# Margin comments on the abrupt write limit of a subthreshold SRAM cell

> In a static memory cell written below threshold, the high node is pulled down by the access transistor against the pull-up. Both carry subthreshold current, and $g$ is the ratio of the pull-up prefactor to the access prefactor at equal gate drive. With the bitline and the opposite node at 0 and the wordline at $V_{DD}$, the currents balance at the write level $V_w$. For $V_{DD}$ much larger than the thermal voltage $v_T$ and $g$ well below 1,
>
> $$V_w\approx-v_T\ln(1-g).\tag{1}$$
>
> At $g=1$ the node stays at $V_{DD}/2$. The level changes abruptly around $g=1$, and this sets the write limit.

### 1. At "the high node is pulled down": the circuit and the premises

The cell consists of two cross-coupled inverters, each with a p-channel pull-up and an n-channel pull-down, and of two n-channel access transistors that join the two storage nodes to their bitlines. We follow the storage node that starts at the supply voltage $V_{DD}>0$ and call its voltage $V$. Voltages are measured from ground. The thermal voltage is $v_T=k_BT/q$, with $k_B$ the Boltzmann constant, $T$ the temperature and $q$ the elementary charge.

The results hold under five premises.

- **P1, biases.** The bitline on the side of the high node is held at 0, the wordline at $V_{DD}$, and the opposite storage node at 0.
- **P2, bodies.** The n-channel bodies are at 0 and the p-channel bodies at $V_{DD}$.
- **P3, weak inversion.** In each transistor the carriers obey Boltzmann statistics at temperature $T$ and have a constant diffusion coefficient. The surface potential is uniform along the channel, independent of the drain voltage, and linear in the gate voltage with slope $1/n$. The constant $n\ge1$ is the slope factor.
- **P4, current paths.** The node exchanges current through the channels of its access transistor and its pull-up, and through no other path.
- **P5, steady state.** The node has a constant capacitance $C$, and the biases are held until it has settled. The settled voltage is the write level $V_w$.

Comment 10 adds the channel of the pull-down to P4 and lets the opposite node be held at a voltage other than 0.

### 2. At "subthreshold current": why the slope factor is in one exponential and not in the other

Take an n-channel transistor with its source tied to its body. At the source end of the channel the electrons are in equilibrium with the source, so their sheet density is proportional to the Boltzmann factor of the surface potential. By P3 it is

$$N_s=N_t\exp\frac{V_{GS}-V_t}{n v_T}.$$

Here $V_{GS}$ is the gate-source voltage, and the threshold $V_t$ is defined as the gate voltage at which this expression reaches a fixed reference density $N_t$.

At the drain end the surface potential is the same, but the electrons are in equilibrium with the drain. Its Fermi level lies lower by $qV_{DS}$, where $V_{DS}$ is the drain-source voltage. The density there is therefore $N_d=N_s e^{-V_{DS}/v_T}$.

A uniform surface potential gives no field along the channel, so the current is carried by diffusion. In steady state it is the same at each cross-section, and Fick's law then makes the density linear in position. For a channel of width $W$ and length $L$ and a diffusion coefficient $D$, the current is $qWD(N_s-N_d)/L$, that is,

$$I=I_0\exp\!\left(\frac{V_{GS}-V_t}{n v_T}\right)\left(1-e^{-V_{DS}/v_T}\right),\qquad I_0=\frac{qWDN_t}{L}.\tag{2}$$

The gate acts through the surface potential, so its voltage is divided by $n$. The drain shifts a Fermi level directly, so its voltage is not. We call the last bracket the drain factor, and we call a transistor saturated when that factor is close to 1.

The same argument for holes gives the p-channel law, with the source-gate and source-drain voltages in place of $V_{GS}$ and $V_{DS}$. Thresholds and channel currents are counted as positive magnitudes for both types.

### 3. At "equal gate drive": what $g$ is

The source of the access transistor is its lower terminal, the bitline at 0. Its gate-source voltage is $V_{DD}$ and its drain-source voltage is $V$. The pull-up has its source at $V_{DD}$ and its gate on the opposite node, at 0. Its source-gate voltage is also $V_{DD}$, and its source-drain voltage is $V_{DD}-V$. By P2 both sources are at the potential of their bodies, so (2) applies to both:

$$I_{\rm acc}=I_A\left(1-e^{-V/v_T}\right),\qquad I_{\rm pu}=I_P\left(1-e^{-(V_{DD}-V)/v_T}\right).\tag{3}$$

With the subscript $n$ for the access transistor and $p$ for the pull-up, the prefactors are

$$I_A=I_{0n}\exp\frac{V_{DD}-V_{tn}}{n_n v_T},\qquad I_P=I_{0p}\exp\frac{V_{DD}-V_{tp}}{n_p v_T}.$$

Neither depends on $V$, because the node is the drain of both transistors and the source of neither. We define $g=I_P/I_A$, the ratio of the two saturation currents at the operating gate drive $V_{DD}$. Its logarithm is

$$\ln g=\ln\frac{I_{0p}}{I_{0n}}+\frac{V_{tn}}{n_n v_T}-\frac{V_{tp}}{n_p v_T}+\frac{V_{DD}}{v_T}\left(\frac1{n_p}-\frac1{n_n}\right).\tag{4}$$

For equal slope factors, $n_n=n_p=n$, the supply drops out:

$$g=\frac{I_{0p}}{I_{0n}}\exp\frac{\theta}{n v_T},\qquad \theta=V_{tn}-V_{tp}.\tag{5}$$

We call $\theta$ the threshold imbalance. A slow-n fast-p corner is defined here as a rise of $V_{tn}$ and a fall of $V_{tp}$, each by $\sigma$, at fixed $I_{0n}$, $I_{0p}$ and $n$. The two shifts add in $\theta$, so the corner multiplies $g$ by $\exp[2\sigma/(n v_T)]$.

### 4. At "the currents balance": there is one balance point, and the node reaches it

Introduce the dimensionless quantities

$$x=\frac{V}{v_T},\qquad u=\frac{V_{DD}}{v_T},\qquad \varepsilon=e^{-u}.$$

Charge conservation at the node reads $C\,dV/dt=I_{\rm pu}-I_{\rm acc}$. With (3) it becomes

$$\frac{Cv_T}{I_A}\frac{dx}{dt}=F(x),\qquad F(x)=g\left(1-e^{x-u}\right)-\left(1-e^{-x}\right).\tag{6}$$

At the two rails, $F(0)=g(1-\varepsilon)>0$ and $F(u)=-(1-\varepsilon)<0$. Between them,

$$F'(x)=-g\,e^{x-u}-e^{-x}<0.$$

A continuous, strictly decreasing function that changes sign has a single zero. Call it $x_w=V_w/v_T$. Above it $F$ is negative and the node falls, and below it $F$ is positive and the node rises. The node therefore approaches $V_w$ from any starting voltage between the rails, including $V_{DD}$.

Solving $F(x_w)=0$ for $g$ gives the ratio that produces a chosen level:

$$g=\frac{1-e^{-x_w}}{1-e^{x_w-u}}.\tag{7}$$

As $x_w$ goes from 0 to $u$, the numerator rises from 0 and the denominator falls to 0. Thus $g$ rises strictly from 0 to infinity, and its inverse $V_w(g)$ is continuous and strictly increasing. Under P1 to P5 the abrupt change is a steep, continuous rise, with no jump and no hysteresis.

### 5. At "the write level": the solution for every $g$

Put $y=e^{-x_w}$, so that $e^{x_w-u}=\varepsilon/y$. The balance becomes $1-y=g(1-\varepsilon/y)$. Multiplying by $y$ and collecting terms gives

$$y^2-(1-g)\,y-g\varepsilon=0.$$

Its roots are

$$y_\pm=\frac{1-g\pm\Delta}{2},\qquad \Delta=\sqrt{(1-g)^2+4g\varepsilon}.$$

Their product is $-g\varepsilon<0$, so one is positive and one negative. Since $y$ is the exponential of a real number, the positive root is the solution:

$$\boxed{V_w=-v_T\ln\frac{1-g+\sqrt{(1-g)^2+4g\,e^{-V_{DD}/v_T}}}{2}}\tag{8}$$

No assumption about the size of $g$ or of $V_{DD}/v_T$ has been added to the premises. The thresholds, dimensions and slope factors enter through $g$ and nowhere else. The voltage in front of the logarithm is $v_T$ and not $nv_T$, because the node acts on the two currents through their drain factors.

The same roots give the time constant of the final approach to $V_w$. From $y_+y_-=-g\varepsilon$,

$$-F'(x_w)=\frac{g\varepsilon}{y_+}+y_+=y_+-y_-=\Delta.$$

Linearising (6) about $x_w$ then shows that a small displacement decays as $e^{-t/\tau}$, with

$$\tau=\frac{Cv_T}{I_A\,\Delta}.\tag{9}$$

### 6. At "well below 1": how far below

For $g<1$, take the factor $1-g$ out of the argument of the logarithm in (8):

$$V_w=-v_T\ln(1-g)-v_T\ln\frac{1+\sqrt{1+4\eta}}{2},\qquad \eta=\frac{g\,\varepsilon}{(1-g)^2}.\tag{10}$$

The first term is (1). To bound the second, note that $1<\sqrt{1+4\eta}<1+2\eta$, as squaring shows. The argument of the second logarithm thus lies between 1 and $1+\eta$. Since $\ln(1+\eta)<\eta$,

$$0<-v_T\ln(1-g)-V_w<v_T\,\eta.\tag{11}$$

Formula (1) overestimates the level, by less than $\eta v_T$. "Well below 1" therefore means $\eta\ll1$, or

$$1-g\gg\sqrt g\;e^{-V_{DD}/2v_T}.$$

For $V_{DD}\gg v_T$ the right side is exponentially small, so the condition admits values of $g$ close to 1. A large supply does not replace the condition: at any fixed supply, (1) diverges as $g\to1$, whereas the level stays below $V_{DD}$ by comment 4.

Formula (1) is also what the balance gives when the drain factor of the pull-up is set to 1. The pull-up is then a source of constant current $gI_A$. The node falls until the drain factor of the access transistor has dropped to $g$, which is the equation $1-e^{-V_w/v_T}=g$. For $g\ll1$ the logarithm expands to $V_w\approx g v_T$, the drop of the current $gI_A$ across a resistance $v_T/I_A$.

### 7. At "stays at $V_{DD}/2$": a symmetry, and the role of the slope factors

At $g=1$ the balance requires equal drain factors, $e^{-x_w}=e^{x_w-u}$. Hence $x_w=u/2$ and

$$V_w(1)=\frac{V_{DD}}{2}.\tag{12}$$

Equation (8) agrees, since the argument of its logarithm is then $\sqrt\varepsilon$. The node does fall from $V_{DD}$, but it stops halfway.

This is the fixed point of a symmetry. Replacing $x_w$ by $u-x_w$ in (7) exchanges numerator and denominator, and so turns $g$ into $1/g$. Because each $g$ has a single level,

$$V_w(1/g)=V_{DD}-V_w(g).\tag{13}$$

Applying (1) to $1/g$ gives the branch on which the pull-up is the stronger transistor:

$$V_w\approx V_{DD}+v_T\ln\!\left(1-\frac1g\right),\qquad g>1.\tag{14}$$

The parameter $\eta$ is unchanged by $g\to1/g$. By (11) and (13), formula (14) underestimates the level by less than $\eta v_T$.

Equal slope factors were not used in (12), because $g$ is defined at the operating gate drive. They matter when the prefactors are compared at some other common drive. If their ratio at zero gate drive is $g_0$, equation (4) gives

$$g=g_0\exp\!\left[u\left(\frac1{n_p}-\frac1{n_n}\right)\right].$$

With $n_p=n_n$, a ratio of 1 at one gate drive is a ratio of 1 at every drive, and the level is $V_{DD}/2$ at every supply allowed by the premises. With unequal slope factors, $g_0=1$ gives $g\ne1$, and the level lies above the midpoint if $n_p<n_n$ and below it if $n_p>n_n$.

### 8. At "abruptly": the cause, the slope and the width

Regroup the net current in (6) as

$$F(x)=(g-1)+e^{-x}-g\,e^{x-u}.$$

The first term does not depend on the node voltage. The other two are exponentially small when the node is many $v_T$ from both rails, where both transistors are saturated. At balance their difference cancels the mismatch: $e^{-x_w}-g\,e^{x_w-u}=1-g$. A level many $v_T$ from both rails therefore requires $g$ to be exponentially close to 1.

**The slope.** Differentiating the logarithm of (7) gives

$$\frac{d\ln g}{dx_w}=\frac1{e^{x_w}-1}+\frac1{e^{u-x_w}-1}.\tag{15}$$

The function $1/(e^x-1)$ has the second derivative $e^x(e^x+1)/(e^x-1)^3$, which is positive for $x>0$. The right side of (15) is therefore convex, and it is symmetric about $u/2$, so it is smallest there. Its reciprocal, the steepness of the level, peaks at $g=1$:

$$\left.\frac{dV_w}{d\ln g}\right|_{g=1}=\frac{v_T}{2}\left(e^{V_{DD}/2v_T}-1\right).\tag{16}$$

At the same point $\Delta=2e^{-u/2}$. By (9), the time constant measured in units of $Cv_T/I_A$ grows with the same exponential as the slope.

**The width.** Define the transition as the range in which $V_w$ climbs from $V_{DD}/4$ to $3V_{DD}/4$, and put $r=e^{-u/4}$. At $x_w=3u/4$, equation (7) gives

$$g_+=\frac{1-r^3}{1-r}=1+r+r^2.\tag{17}$$

By (13) the lower end is at $g_-=1/g_+$. The transition thus spans $2\ln g_+$ in $\ln g$. For equal slope factors, (5) converts this into a range of threshold imbalance:

$$\delta\theta=2nv_T\ln\!\left(1+r+r^2\right)\approx2nv_T\,e^{-V_{DD}/4v_T},\tag{18}$$

where the last form is the leading term for $r\ll1$. The width contains $e^{-u/4}$, although the inverse of the peak slope contains $e^{-u/2}$. The two differ because the slope falls on either side of the midpoint, as (15) shows.

**The limit.** At fixed $g<1$, inequality (11) gives $0<V_w/V_{DD}<-\ln(1-g)/u$, and the upper bound vanishes as $u\to\infty$. Together with (12) and (13), this yields

$$\lim_{u\to\infty}\frac{V_w}{V_{DD}}=\begin{cases}0,&g<1,\\ 1/2,&g=1,\\ 1,&g>1.\end{cases}\tag{19}$$

The normalised level tends to a step at $g=1$.

The plot below shows $V_w/V_{DD}$ from (8) against $g$ at $T$ = 300 K, for supplies of 0.10, 0.20 and 0.30 V. All three curves pass through $1/2$ at $g=1$, and the transition, the part between the two horizontal lines, narrows as the supply rises. It extends from $g_-$ = 0.66 to $g_+$ = 1.52 at the lowest supply, but only from 0.95 to 1.06 at the highest.

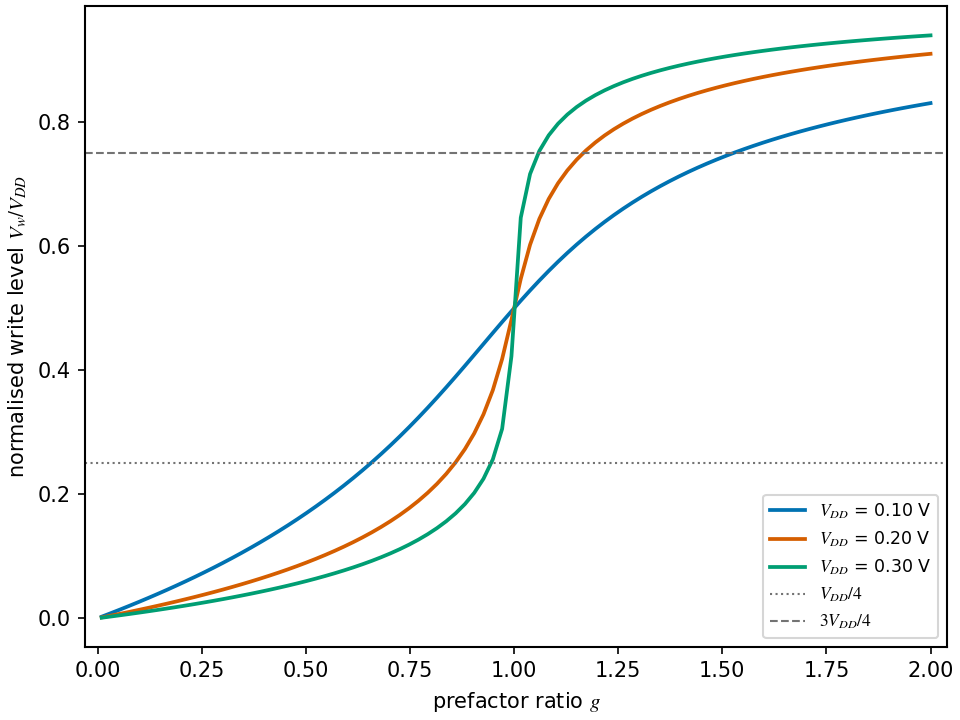

### 9. At "the write limit": from a level to a criterion

We adopt the static criterion that the node must be pulled below a prescribed switching level $V_M$, with $0<V_M<V_{DD}$, while the biases of P1 are held. Since $V_w$ rises strictly with $g$, the condition $V_w<V_M$ is equivalent, by (7), to

$$g<g_M=\frac{1-e^{-V_M/v_T}}{1-e^{-(V_{DD}-V_M)/v_T}}.\tag{20}$$

For $V_M=V_{DD}/2$ the limit is $g_M=1$. For any $V_M$ in the middle half of the supply range it lies between $g_-$ and $g_+$, and both tend to 1 as $u$ grows. The limit can therefore be placed near $g=1$ without knowing where in that range the switching level lies.

For equal slope factors, $g$ does not contain the supply. A cell with $g\ge1$ then has $V_w\ge V_{DD}/2$ at every supply for which the premises hold, so raising the supply cannot bring it below the midpoint. At fixed temperature and slope factor, (5) shows that this takes a smaller ratio $I_{0p}/I_{0n}$ or a smaller threshold imbalance.

### 10. At "the opposite node at 0": restoring the pull-down

Let the opposite node be held at $V_O$, with $0\le V_O\le V_{DD}$, and include the channel of the pull-down. Give that transistor the threshold and slope factor of the access transistor, and the coefficient $\beta I_{0n}$ in (2). Its gate is at $V_O$, its source at 0 and its drain at $V$, so

$$I_{\rm pd}=\beta I_A\,e^{(V_O-V_{DD})/(n_nv_T)}\left(1-e^{-V/v_T}\right).$$

It has the same drain factor as the access transistor, so the two prefactors add. Meanwhile the gate drive of the pull-up falls to $V_{DD}-V_O$, which multiplies $I_P$ by $e^{-V_O/(n_pv_T)}$. The balance $I_{\rm pu}=I_{\rm acc}+I_{\rm pd}$ keeps the form (7), with $g$ replaced by

$$g_{\rm eff}=\frac{g\,e^{-V_O/(n_pv_T)}}{1+\beta\,e^{(V_O-V_{DD})/(n_nv_T)}}.\tag{21}$$

The level is then (8) evaluated at $g_{\rm eff}$, and the step lies at $g_{\rm eff}=1$, which corresponds to a value of $g$ above 1.

Since $g_{\rm eff}<g$, and since $g_{\rm eff}$ falls as $V_O$ rises, both changes lower the level. Criterion (20) is thus sufficient for $V_w<V_M$ at every held value of $V_O$ in this range. It is necessary as well under the original premises P1 to P5.

### 11. At the whole statement: a slow-n fast-p corner in numbers

Take a model cell at a slow-n fast-p corner, with a supply of 0.30 V, a temperature of 300 K and $g$ = 0.95. The thermal voltage is 25.85 mV, so $u$ = 11.60 and $\varepsilon$ = 9.12 × 10⁻⁶.

Although $g$ is close to 1, the test parameter of comment 6 is small: $\eta$ = 0.00347. Formula (1) gives 77.45 mV, and the full solution (8) gives

$V_w$ = **77.36 mV**.

The difference, 0.0892 mV, is within the bound of 0.0896 mV set by (11). The transition extends from $g_-$ = 0.9452 to $g_+$ = 1.058, so this corner already lies inside it. The cell meets criterion (20) for a switching level of $V_{DD}/2$ and fails it for $V_{DD}/4$.

To express this in threshold voltages, assume a common slope factor $n$ = 1.5 and a corner shift $\sigma$ = 20 mV for each transistor type. Both are assumed parameters, and the results that depend on them belong to the model. In the table, the change of $\theta$ is counted from the corner and is related to $g$ by (5).

| Case | Change of $\theta$ (mV) | $g$ | $V_w$ from (8) (mV) | From (1) or (14) (mV) |
|---|---|---|---|---|
| Without the corner shifts | -40.00 | 0.339 | 10.69 | 10.69 |
| The corner | 0 | 0.950 | 77.36 | 77.45 |
| Equal prefactors | 1.99 | 1 | 150.00 | not applicable |
| Mirror image of the corner, by (13) | 3.98 | 1.053 | 222.64 | 222.55 |

The 40 mV of imbalance that lead to the corner raise the level by 66.7 mV. A further 3.98 mV raise it by another 145 mV. By (15) and (5), the sensitivity $dV_w/d\theta$ is 12.6 at the corner, and by (16) it peaks at 110 at $g=1$. The time constant (9), in units of $Cv_T/I_A$, is 19.9 at the corner and 166 at $g=1$.

Restoring a pull-down with an assumed $\beta$ = 2, at $V_O=0$, gives $g_{\rm eff}$ = 0.9492 and lowers the level at the corner by 0.42 mV. Holding the opposite node at an assumed 10 mV as well gives $g_{\rm eff}$ = 0.733 and a level of 34.2 mV.

Under P1 to P5, the model cell at this corner is 1.99 mV of threshold imbalance away from the limit $g=1$. By (18), its write level crosses the middle half of the supply range, 150 mV, within 4.37 mV of imbalance.